# Speed of a travelling domain wall in the time-dependent Ginzburg–Landau equation

A phase-field simulation of ferroelectric switching contains a kinetic coefficient $\gamma$ that sets how fast domain walls move. For a flat wall between antiparallel domains, the wall profile and its speed follow in closed form. The formula can then be inverted to obtain $\gamma$ from one wall speed.

## 1. Premises and conventions

The polarisation has one component, $P(x,t)$, parallel to the plane of the wall, and it varies only along the wall normal $x$. The divergence of this polarisation is zero, so the wall carries no bound charge. The field $E$ along the polarisation axis is uniform and constant in time. The medium is unbounded in $x$ and free of defects, and strain is not a separate variable. The equation of motion is

$$\gamma\,\frac{\partial P}{\partial t}=g\,\frac{\partial^2P}{\partial x^2}+f(P),\qquad f(P)=|\alpha|P-\beta P^3+E, \tag{1}$$

with constants $\gamma,g,|\alpha|,\beta>0$. Every term has the unit of an electric field.

At $E=0$ the nonzero uniform equilibria are $P=\pm P_s$, where

$$P_s=\sqrt{|\alpha|/\beta}. \tag{2}$$

We also define the length

$$\delta=\sqrt{2g/|\alpha|}. \tag{3}$$

The wall has the more positive polarisation on its left. A positive speed $v$ means motion to the right, so that the more positive domain grows.

## 2. The three uniform states

The function $|\alpha|P-\beta P^3$ has its local extrema where $|\alpha|=3\beta P^2$, that is, at $P=\pm P_s/\sqrt3$. Its values there are $\pm E_c$, with

$$E_c=\frac{|\alpha|P_s}{\sqrt3}\left(1-\frac13\right)=\frac{2|\alpha|P_s}{3\sqrt3}. \tag{4}$$

Hence $f$ has three distinct real roots $P_1<P_2<P_3$ when $|E|<E_c$. We assume this condition from here on. In factored form,

$$f(P)=-\beta(P-P_1)(P-P_2)(P-P_3). \tag{5}$$

Equation (1) has no $P^2$ term, so comparison of coefficients gives

$$P_1+P_2+P_3=0. \tag{6}$$

The slopes at the outer roots are negative:

$$f'(P_1)=-\beta(P_1-P_2)(P_1-P_3)<0,\qquad f'(P_3)=-\beta(P_3-P_1)(P_3-P_2)<0.$$

At the middle root, $f'(P_2)>0$. A small uniform deviation $u$ from a root obeys $\gamma\,du/dt=f'u$. It therefore decays at $P_1$ and $P_3$ and grows at $P_2$. The wall connects the two outer states.

## 3. Reduction to an ordinary differential equation

A wall that moves without changing shape has the form $P(x,t)=p(\xi)$ with $\xi=x-vt$. Then $\partial P/\partial t=-v\,p'$, where the prime on $p$ denotes $d/d\xi$, and (1) becomes

$$-\gamma v\,p'=g\,p''-\beta(p-P_1)(p-P_2)(p-P_3). \tag{7}$$

The boundary conditions are $p\to P_3$ for $\xi\to-\infty$ and $p\to P_1$ for $\xi\to+\infty$.

## 4. The front and its speed

The slope must vanish at both end states. We try the lowest-order polynomial in $p$ with this property:

$$p'=k(p-P_1)(p-P_3),\qquad k>0. \tag{8}$$

Between the end states the product is negative, so $p$ falls from left to right as required. Differentiating (8) and using $P_1+P_3=-P_2$ gives

$$p''=k(2p-P_1-P_3)\,p'=k(2p+P_2)\,p'. \tag{9}$$

By (8), the cubic term in (7) equals $-(\beta/k)(p-P_2)\,p'$. Every term of (7) now contains $p'$, which is nonzero inside the wall. Division by $p'$ leaves

$$-\gamma v=gk(2p+P_2)-\frac{\beta}{k}(p-P_2). \tag{10}$$

This must hold for every $p$ between $P_1$ and $P_3$. The coefficient of $p$ must vanish, and the constant terms must balance:

$$2gk=\frac{\beta}{k}\quad\Rightarrow\quad k=\sqrt{\frac{\beta}{2g}}, \tag{11}$$

$$-\gamma v=P_2\left(gk+\frac{\beta}{k}\right)=3gkP_2. \tag{12}$$

Since $gk=\sqrt{g\beta/2}$, the speed is

$$\boxed{\,v=-\frac{3P_2}{\gamma}\sqrt{\frac{g\beta}{2}}\,} \tag{13}$$

For $E>0$ we have $f(0)=E>0$. By (5), $f$ is positive between $P_2$ and $P_3$ and below $P_1$. Because the product of the roots is $E/\beta>0$ and their sum is zero, two roots are negative and one is positive. Thus $P_2<0$ and $v>0$: the domain favoured by the field grows. Its speed is $3|P_2|\sqrt{g\beta/2}/\gamma$. Reversing the field reverses the sign of $P_2$ and of $v$.

Integration of (8), with the wall centre at $\xi=0$, gives

$$p(\xi)=\frac{P_1+P_3}{2}-\frac{P_3-P_1}{2}\tanh\frac{\xi}{w},\qquad w=\frac{2}{k(P_3-P_1)}. \tag{14}$$

To verify this, note that both sides of (8) are then proportional to $1-\tanh^2(\xi/w)$. Their prefactors are $-(P_3-P_1)/(2w)$ and $-k(P_3-P_1)^2/4$, which agree for the stated $w$.

The width can also be written in terms of $P_2$. The coefficient of $P$ in (5) gives $P_1P_3+P_2(P_1+P_3)=-P_s^2$, so $P_1P_3=P_2^2-P_s^2$. Therefore

$$(P_3-P_1)^2=(P_1+P_3)^2-4P_1P_3=4P_s^2-3P_2^2.$$

With $k=1/(\delta P_s)$, this yields

$$w=\frac{\delta}{\sqrt{1-3P_2^2/(4P_s^2)}}. \tag{15}$$

At zero field $P_2=0$, so the wall is at rest and $w=\delta$.

## 5. Why another monotone profile cannot have another speed

The trial form (8) produced one solution. We now show that its speed is shared by every steady front with $p'<0$ and the same end states.

Regard $q=-p'>0$ as a function of $p$. The chain rule gives $p''=q\,dq/dp$, and the travelling-wave equation becomes

$$g\frac{dq}{dp}=\gamma v-\frac{f(p)}{q}. \tag{16}$$

Both end states are saddle points of the second-order equation, because $f'<0$ there. A front therefore leaves and enters them along straight directions in the $(p,q)$ plane. Write $q\approx s_1(p-P_1)$ near $P_1$ and $q\approx s_3(P_3-p)$ near $P_3$. Equation (16) then requires

$$gs_1-\frac{|f'(P_1)|}{s_1}=\gamma v,\qquad \frac{|f'(P_3)|}{s_3}-gs_3=\gamma v. \tag{17}$$

The first left side increases with $s_1$, and the second decreases with $s_3$. A larger $v$ thus means a larger $s_1$ and a smaller $s_3$.

Suppose two fronts have speeds $v_a>v_b$. Then $q_a>q_b$ near $P_1$, but $q_a<q_b$ near $P_3$. At the first crossing between these ends, $dq_a/dp\le dq_b/dp$. Equation (16), with equal $q$ and equal $f$, instead gives

$$g\left(\frac{dq_a}{dp}-\frac{dq_b}{dp}\right)=\gamma(v_a-v_b)>0.$$

This is a contradiction, so the two speeds must be equal.

## 6. Energy balance as a second route

Multiply $-\gamma v p'=gp''+f(p)$ by $p'$ and integrate over all $\xi$. The gradient term integrates to $g(p')^2/2$, which vanishes at both ends. The result is

$$\gamma v\int_{-\infty}^{\infty}(p')^2d\xi=\int_{P_1}^{P_3}f(P)\,dP. \tag{18}$$

The right side is the free-energy density released when $P_1$ is replaced by $P_3$. The left side is the dissipation per unit wall area and per unit distance travelled.

Let $D=P_3-P_1$. With (8), the dissipation integral is

$$\int_{-\infty}^{\infty}(p')^2d\xi=k\int_{P_1}^{P_3}(P-P_1)(P_3-P)\,dP=\frac{kD^3}{6}. \tag{19}$$

For the driving integral, the weight $(P-P_1)(P_3-P)$ is symmetric about $(P_1+P_3)/2=-P_2/2$. The average of $P-P_2$ under this weight is therefore $-3P_2/2$, and

$$\int_{P_1}^{P_3}f\,dP=\beta\,\frac{D^3}{6}\left(-\frac{3P_2}{2}\right)=-\frac{\beta P_2D^3}{4}. \tag{20}$$

Equations (18)–(20) give $v=-3\beta P_2/(2\gamma k)$. Since $\beta/k=2gk$, this is (13) again.

## 7. Speed as a function of field

The middle root can be written explicitly. Insert $P_2=-(2P_s/\sqrt3)\sin\theta$ into $f(P_2)=0$. This gives

$$E=\frac{2|\alpha|P_s}{3\sqrt3}\left(3\sin\theta-4\sin^3\theta\right)=E_c\sin3\theta.$$

Choosing $\theta=\tfrac13\arcsin(E/E_c)$ keeps $|P_2|<P_s/\sqrt3$. In this interval $f'=|\alpha|-3\beta P^2$ is positive, which identifies the middle root. From (2) and (3), $\sqrt{g\beta/2}=|\alpha|\delta/(2P_s)$. Equation (13) becomes

$$v(E)=\frac{\sqrt3\,|\alpha|\delta}{\gamma}\,\sin\!\left[\frac13\arcsin\frac{E}{E_c}\right]. \tag{21}$$

For the small-field law, rewrite $f(P_2)=0$ as

$$-P_2=\frac{E}{|\alpha|}\,\frac{1}{1-P_2^2/P_s^2}. \tag{22}$$

Substitution into (13) gives

$$v=\frac{\mu E}{1-P_2^2/P_s^2},\qquad \boxed{\,\mu=\frac{3\delta}{2\gamma P_s}\,} \tag{23}$$

As $E\to0$, $P_2\to0$ and $v/E\to\mu$. The constant $\mu$ is the wall mobility. For $0<|E|<E_c$ we have $0<P_2^2/P_s^2<1/3$, so the ratio $v/(\mu E)$ lies between 1 and $3/2$. The linear law underestimates the magnitude of the speed throughout this range.

## 8. How a grid samples the wall

Let the grid spacing be $h$, and define $T=\tanh(\xi/w)$ and $\tau=\tanh(h/w)$. The addition theorem for tanh gives

$$\frac{T+\tau}{1+T\tau}+\frac{T-\tau}{1-T\tau}-2T=-\frac{2T(1-T^2)\tau^2}{1-T^2\tau^2}. \tag{24}$$

Divided by $h^2$, this is the three-point second difference of $T$. The second derivative is $-2T(1-T^2)/w^2$. Their ratio is

$$\rho=\left(\frac{w\tau}{h}\right)^2\frac{1}{1-\tau^2T^2}. \tag{25}$$

The ratio rises from $(w\tau/h)^2$ as $T\to0$, at the wall centre, to $[w\sinh(h/w)/h]^2$ as $T^2\to1$, in the tails. It measures how faithfully the grid represents the curvature of the profile (14).

## 9. Illustration: calibrating γ for a BaTiO₃ phase-field grid

Take a grid for tetragonal BaTiO₃ with $x$ along an $a$ axis and $P$ along the $c$ axis. The spacing is one lattice constant, $h=a=$ 3.994 Å (compiled value at 300 K, listed by Wikipedia).

The remaining parameters are assumed and define a model:

- spontaneous polarisation $P_s=$ 0.25 C/m²
- Landau coefficient $|\alpha|=$ 4 × 10⁸ V m/C
- gradient coefficient $g=$ 2 × 10⁻¹⁰ V m³/C
- calibration target: a wall speed of 10 m/s at a field of 10⁶ V/m

**Static quantities.** Equation (2) gives $\beta=|\alpha|/P_s^2=$ 6.40 × 10⁹ V m⁵/C³. Equation (3) gives $\delta=$ 1.00 nm, and (4) gives $E_c=$ 3.85 × 10⁷ V/m. The calibration field is below this limit.

**Calibration.** Solving (21) for the kinetic coefficient gives

$$\gamma=\frac{\sqrt3\,|\alpha|\delta}{v_{\rm cal}}\sin\!\left[\frac13\arcsin\frac{E_{\rm cal}}{E_c}\right].$$

The result is $\gamma=$ 6.00 × 10⁻⁴ V m s/C. The corresponding mobility from (23) is $\mu=$ 1.00 × 10⁻⁵ m²/(V s).

**Prediction at a higher field.** At $E=$ 2 × 10⁷ V/m, also below $E_c$, the middle root is $P_2=$ −0.0523 C/m². Equation (13) gives $v=$ 209 m/s, while the linear law gives $\mu E=$ 200 m/s. The full speed exceeds the linear estimate by 4.57 %. In the continuum model, the wall crosses one grid spacing in 1.91 × 10⁻¹² s.

How does the error of the linear law grow as the field rises towards $E_c$? The plot compares the full speed (21) with $\mu E$ at fields below $E_c$, with $\gamma=$ 6.00 × 10⁻⁴ V m s/C, $P_s=$ 0.25 C/m², $|\alpha|=$ 4 × 10⁸ V m/C and $g=$ 2 × 10⁻¹⁰ V m³/C held fixed. The two curves nearly coincide at small fields, then the full speed bends upward and pulls increasingly away from the straight line.

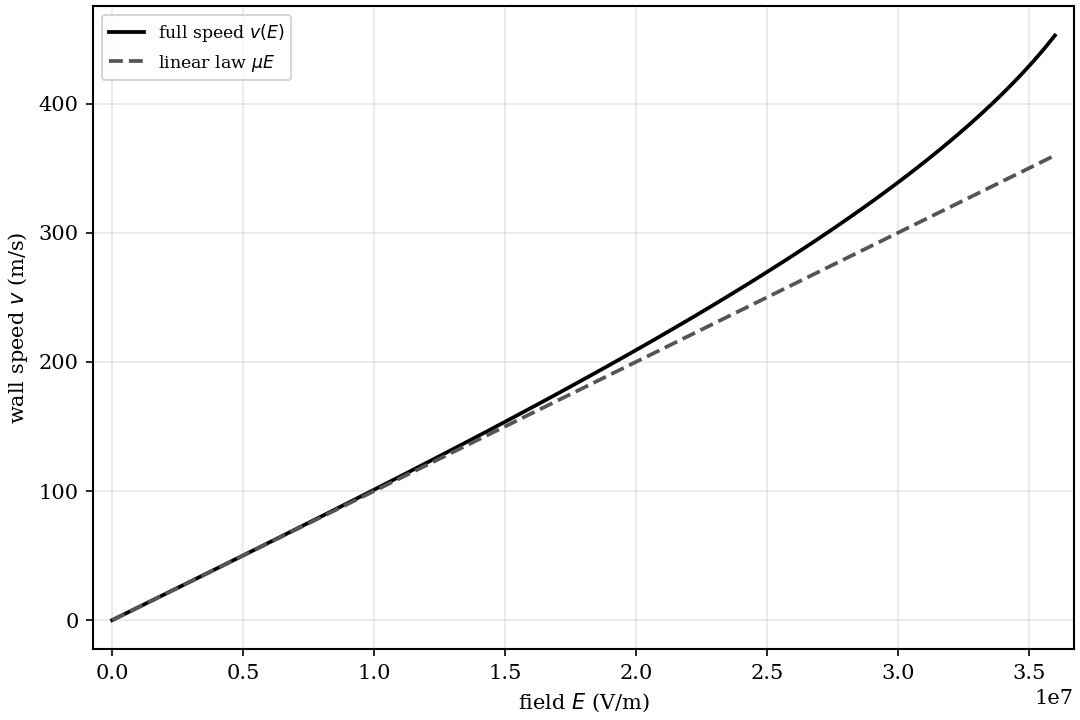

**Sampling.** At this field (15) gives $w=$ 1.02 nm, or 2.55 grid spacings. By (25), the ratio of grid curvature to continuum curvature runs from 0.905 at the wall centre to 1.05 in the tails. This grid therefore understates the curvature near the centre and overstates it in the tails.

The calibrated $\gamma$ and the predicted speed belong to the continuum equation (1) with the assumed parameters.